\section*{Counting the defects at oxide breakdown}

A gate oxide of area $A$ and thickness $t$ is divided into cubic cells of edge $a_0$. The cells stand in columns that run from one electrode to the other. The number of columns and the number of cells in each column are
\begin{equation}
N=\frac{A}{a_0^2},\qquad n=\frac{t}{a_0},
\label{eq:geometry}
\end{equation}
and both are taken as positive integers. The oxide therefore has $nN$ cells.

Four premises define the model.
\begin{enumerate}
\item A cell is either intact or defective, and a defective cell counts as one defect.
\item At a given stage of the stress, each cell is defective with the same probability $p$, independently of all others. As the stress goes on, $p$ rises continuously from 0 towards 1, and a defective cell stays defective.
\item The device breaks down at the first moment when all $n$ cells of some column are defective. Paths that pass from one column to another are not counted.
\item Defects continue to appear in the same way after breakdown, so that a count at fixed $p$ can include broken devices.
\end{enumerate}
Logarithms are natural. Keep a sheet of paper at hand: at each line marked \emph{Predict}, write down your answer before you read on.

\subsection*{Problem 1: From one cell to the whole device}

Find the fraction $F$ of devices that have broken down when the defect probability is $p$. Check the result by listing the cases for two columns of two cells.

\textbf{Solution.} A given column is completely defective if its $n$ independent cells are all defective. This has probability $p^n$, so the column still blocks the path with probability $1-p^n$. The device survives if all $N$ columns block. The columns share no cells, so they are independent and their probabilities multiply:
\begin{equation}
1-F=(1-p^n)^N,\qquad F=1-(1-p^n)^N .
\label{eq:failure}
\end{equation}

For $N=n=2$ there are four cells. Two defects cause breakdown in 2 of their arrangements, namely when they share a column. Three defects cause it in all 4 of their arrangements, and four defects in their single arrangement. Adding the probabilities gives
\begin{equation}
F=2p^2(1-p)^2+4p^3(1-p)+p^4=2p^2-p^4=1-(1-p^2)^2,
\end{equation}
in agreement with \eqref{eq:failure}.

\emph{Predict.} Make the device larger and keep its thickness. To break the same fraction of devices, must $p$ be higher or lower than before?

\subsection*{Problem 2: The characteristic point}

The characteristic point is the stage at which a fraction $1-1/e$ of the devices, or 63 percent, has broken down. Find the defect probability $p_c$ at this point, first for any $N$ and then for large $N$.

\textbf{Solution.} At the characteristic point the surviving fraction is $1/e$. Equation \eqref{eq:failure} then reads $(1-p_c^n)^N=e^{-1}$. The $N$th root gives $1-p_c^n=e^{-1/N}$, and hence
\begin{equation}
p_c=\left(1-e^{-1/N}\right)^{1/n}.
\label{eq:pc}
\end{equation}
As $N$ grows, $e^{-1/N}$ rises and $p_c$ falls. The answer to the prediction is \emph{lower}: a larger device offers more columns, any one of which can fail.

To obtain the large-$N$ form with a bound on its error, set $x=1/N$ and write
\begin{equation}
1-e^{-x}=\int_0^x e^{-s}\,ds .
\end{equation}
For $s>0$ the integrand lies between $1-s$ and 1. Integration therefore gives
\begin{equation}
\frac1N-\frac{1}{2N^2}<1-e^{-1/N}<\frac1N .
\label{eq:bounds}
\end{equation}
The ratio of the middle term to $1/N$ tends to 1, so that
\begin{equation}
p_c\simeq N^{-1/n}\qquad (N\to\infty,\ n\ \text{fixed}).
\label{eq:pcapprox}
\end{equation}
Here $\simeq$ means that the ratio of the two sides tends to 1. Equivalently, $Np_c^n\simeq1$: the mean number of completely defective columns at the characteristic point tends to one.

\emph{Predict.} The probability per cell falls with area, while the number of cells rises. Which of the two wins in the total number of defects? Try $n=2$ first, and then $n=1$.

\subsection*{Problem 3: The total number of defects}

Find the mean total number of defects $M_c$ at the characteristic point. The mean is taken over all devices, broken and unbroken, at the same $p=p_c$.

\textbf{Solution.} Assign to each cell the number 1 if it is defective and 0 if it is intact. The mean of this number is $p$. The total number of defects is the sum over $nN$ cells, and the mean of a sum is the sum of the means. The mean total is therefore $nNp$. With \eqref{eq:pc},
\begin{equation}
M_c=nN\left(1-e^{-1/N}\right)^{1/n}.
\label{eq:mexact}
\end{equation}
Insertion of \eqref{eq:pcapprox} gives the large-device result
\begin{equation}
M_c\simeq nN\,N^{-1/n}=n\,N^{1-1/n}.
\label{eq:main}
\end{equation}

The bounds \eqref{eq:bounds} show how close the two forms are. Dividing \eqref{eq:mexact} by $nN^{1-1/n}$ leaves the factor $[N(1-e^{-1/N})]^{1/n}$, and therefore
\begin{equation}
\left(1-\frac{1}{2N}\right)^{1/n}<\frac{M_c}{n\,N^{1-1/n}}<1 .
\label{eq:ratio}
\end{equation}

Now compare with your trial cases. For $n=2$, \eqref{eq:main} gives $2\sqrt N$, so the number of cells wins. For $n=1$ it gives $N^0=1$, so the two effects cancel.

\emph{Predict.} Multiply the area by 100. By what factor does the number of defects grow in a device with three cells per column? Is it more or less than the factor for two cells per column?

\subsection*{Problem 4: How the count depends on area}

Find the change of $M_c$ when the area is multiplied by a factor $s$ at fixed $n$ and $a_0$. Then use \eqref{eq:mexact} to find the local exponent $d\ln M_c/d\ln N$ without the large-$N$ approximation.

\textbf{Solution.} By \eqref{eq:geometry}, $N$ is proportional to $A$. The large-device result \eqref{eq:main} then gives
\begin{equation}
\frac{M_c(sA)}{M_c(A)}\simeq s^{\,1-1/n}.
\label{eq:scaling}
\end{equation}
For $s=$ 100 the factor is 10 for $n=2$ and 21.5 for $n=3$. The thicker oxide has the larger factor, because $1-1/n$ increases with $n$. For $n=1$ the factor is 1.

For the local exponent, take the logarithm of \eqref{eq:mexact},
\begin{equation}
\ln M_c=\ln n+\ln N+\frac1n\ln\left(1-e^{-1/N}\right),
\end{equation}
and apply $N\,d/dN$. The derivative of $1-e^{-1/N}$ with respect to $N$ is $-e^{-1/N}/N^2$, which leads to
\begin{equation}
\frac{d\ln M_c}{d\ln N}=1-\frac1n\,\frac{1/N}{e^{1/N}-1}.
\label{eq:exponent}
\end{equation}
Since $e^x-1>x$ for $x>0$, the last fraction is smaller than 1, and it tends to 1 as $N\to\infty$. The exponent therefore approaches $1-1/n$ from above. For $n>1$ the limit is positive and the count grows without bound. For $n=1$ the limit is zero and the count levels off at one.

The local exponent \eqref{eq:exponent} is the slope of $M_c$ against $N$ on logarithmic axes, plotted here from \eqref{eq:mexact} with $n$ fixed at 1, 2 and 3. The curves for $n=2$ and $n=3$ soon become nearly straight and keep rising, more steeply for $n=3$, while the curve for $n=1$ flattens at one.

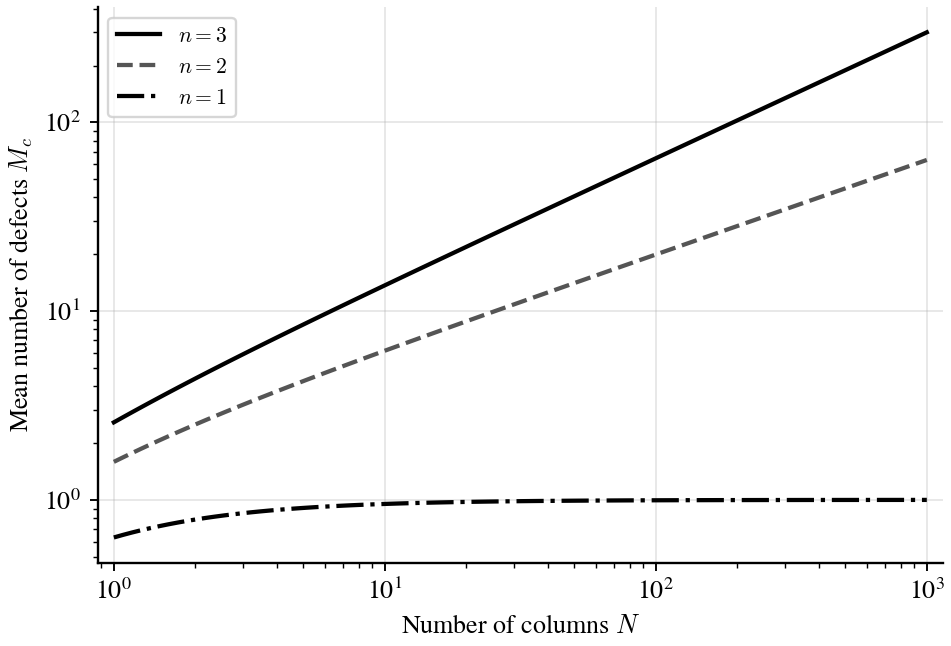

The mean number of defects per volume behaves differently. Division of \eqref{eq:main} by $At=nNa_0^3$ gives $N^{-1/n}/a_0^3$, which falls with area for every $n$, including $n=1$.

\emph{Predict.} For $n=1$ the mean count at the characteristic point tends to one. Does this mean that each device then contains one defect?

\subsection*{Problem 5: What a mean of one conceals}

Let $n=1$. At the characteristic point, find the fractions of devices with no defect and with one defect. Find also the mean number of defects among the devices that have already broken down.

\textbf{Solution.} With one cell per column, a single defect bridges the oxide. A device with no defect is thus the same as a surviving device, and by the definition of the characteristic point its fraction is
\begin{equation}
P_0=\frac1e .
\end{equation}
The number of defects follows the binomial distribution for $N$ independent cells. From \eqref{eq:pc}, $p_c=1-e^{-1/N}$ and $1-p_c=e^{-1/N}$, so the fraction with one defect is
\begin{equation}
P_1=Np_c(1-p_c)^{N-1}=\frac{N\left(e^{1/N}-1\right)}{e}\ \longrightarrow\ \frac1e\qquad(N\to\infty).
\label{eq:pone}
\end{equation}
For large $N$, 36.8 percent of the devices have no defect, an equal share has one, and the remaining 26.4 percent have two or more.

The surviving devices contribute nothing to the total. The whole mean $M_c$ therefore comes from the broken fraction $1-1/e$, and the mean among broken devices is
\begin{equation}
\frac{M_c}{1-1/e}\ \longrightarrow\ \frac{e}{e-1}\qquad(N\to\infty),
\label{eq:broken}
\end{equation}
which equals 1.58. It exceeds one because, by the fourth premise, broken devices go on collecting defects until the common stage $p_c$ is reached. The answer to the prediction is \emph{no}: one is the mean over a spread of counts.

\emph{Predict.} Now stop the stress on each device at the moment when it breaks down. How many defects does a device with $n=1$ contain? Will the mean for $n>1$ still scale as $N^{1-1/n}$?

\subsection*{Problem 6: Counting at the moment of breakdown}

Let $K$ be the number of defects in a device at its own moment of breakdown, including the defect that completes the path. Find the mean $\overline K$ for any $n$ and $N$, and then its large-$N$ form.

\textbf{Solution.} Give each cell a threshold drawn uniformly between 0 and 1, independently of the others, and let the cell become defective when $p$ reaches its threshold. At any $p$ a cell is then defective with probability $p$, as the premises require. Let $p_b$ be the value of $p$ at breakdown. It is the $K$th smallest of the $nN$ thresholds.

The thresholds cut the unit interval into $nN+1$ gaps of equal mean length, so the $k$th smallest threshold has the mean $k/(nN+1)$. The number $K$ depends on the order in which the cells fail. This order is independent of the sorted threshold values. Averaging over both gives
\begin{equation}
\overline{p_b}=\frac{\overline K}{nN+1}.
\label{eq:order}
\end{equation}

The mean of $p_b$ also follows from the survival probability. A device has $p_b>p$ with probability $(1-p^n)^N$, and the mean of a positive quantity is the integral of this probability. With $u=p^n$ the integral becomes a beta function:
\begin{equation}
\overline{p_b}=\int_0^1(1-p^n)^N\,dp
=\frac{\Gamma(1+1/n)\,\Gamma(N+1)}{\Gamma(N+1+1/n)} .
\label{eq:pb}
\end{equation}
Equations \eqref{eq:order} and \eqref{eq:pb} together yield
\begin{equation}
\overline K=(nN+1)\,\frac{\Gamma(1+1/n)\,\Gamma(N+1)}{\Gamma(N+1+1/n)} .
\label{eq:kexact}
\end{equation}

Check this for $N=n=2$. The second defect falls into the column of the first with probability $1/3$, and then $K=2$. Otherwise both columns hold one defect, the third defect completes a path, and $K=3$. The mean is $2/3+2=8/3$. Equation \eqref{eq:kexact} gives $5\times2/(\tfrac52\times\tfrac32)=8/3$ as well.

For $n=1$ the gamma functions reduce to factorials, and
\begin{equation}
\overline K=(N+1)\,\frac{N!}{(N+1)!}=1
\label{eq:kone}
\end{equation}
for every $N$. The first defect is the breakdown path, so $K=1$ in each device and not merely on average.

For large $N$, substitute $p=N^{-1/n}y$ in \eqref{eq:pb}. The integrand $(1-y^n/N)^N$ tends to $e^{-y^n}$ and stays below it, so the limit may be taken under the integral. Since $\int_0^\infty e^{-y^n}dy=\Gamma(1+1/n)$,
\begin{equation}
\overline K\simeq\Gamma(1+1/n)\,n\,N^{1-1/n}.
\label{eq:klarge}
\end{equation}
The exponent is that of \eqref{eq:main}; the way of counting changes the prefactor. The factor $\Gamma(1+1/n)$ is 0.886 for $n=2$, 0.893 for $n=3$ and 1 for $n=1$.

\emph{Predict.} An oxide is as thick as one cell. Its gate edge is lengthened from 100 nm to 10000 nm. Which of these change: the number of columns, the defect probability at the characteristic point, the number of defects at the moment of breakdown?

\subsection*{Problem 7: A one-nanometre oxide}

A model SiO$_2$ layer is 1 nm thick, and its cells have an assumed edge of 1 nm. Square gates have edges $L$ of 100, 1000 and 10000 nm. Find $N$, $p_c$ and $M_c$ for each gate. Compare the counts with those of a layer 3 nm thick with the same cells, and state the number of defects at the moment of breakdown in the thin layer.

\textbf{Solution.} The thin layer has $n=$ 1 cell per column and the thicker one has $n=$ 3. The number of columns is $N=L^2/a_0^2$. Equations \eqref{eq:pc} and \eqref{eq:mexact} then give the following values.

\begin{center}
\begin{tabular}{lllll}
\hline
$L$ (nm) & $N$ & $p_c$, $n=1$ & $M_c$, $n=1$ & $M_c$, $n=3$\\
\hline
100 & 10000 & 1.00 × 10⁻⁴ & 1.00 & 1390\\
1000 & 1.00 × 10⁶ & 1.00 × 10⁻⁶ & 1.00 & 3.00 × 10⁴\\
10000 & 1.00 × 10⁸ & 1.00 × 10⁻⁸ & 1.00 & 6.46 × 10⁵\\
\hline
\end{tabular}
\end{center}

From the smallest gate to the largest, the area grows by a factor of 10000. The count in the thicker layer grows by a factor of 464, as \eqref{eq:scaling} requires for $n=3$. In the thin layer the count stays at one to the figures shown. By \eqref{eq:ratio} with $n=1$, it falls short of one by less than $1/(2N)$, which is 5.00 × 10⁻⁵ for the smallest gate.

The constant count does not imply a constant density. For the gate with $L=$ 1000 nm, the mean number of defects per area at the characteristic point is 1.00 × 10⁸ cm$^{-2}$. As $M_c$ tends to one, this density tends to $1/A$, so a larger gate reaches the characteristic point at a proportionally lower density.

At the moment of breakdown, \eqref{eq:kone} gives one defect in each thin-layer device, whatever its area. A thin-layer device that has not broken down contains none. Of the three quantities in the last prediction, the number of columns rises, the defect probability at the characteristic point falls, and the number of defects at the moment of breakdown remains
\begin{equation}
K=1\qquad(t=a_0).
\end{equation}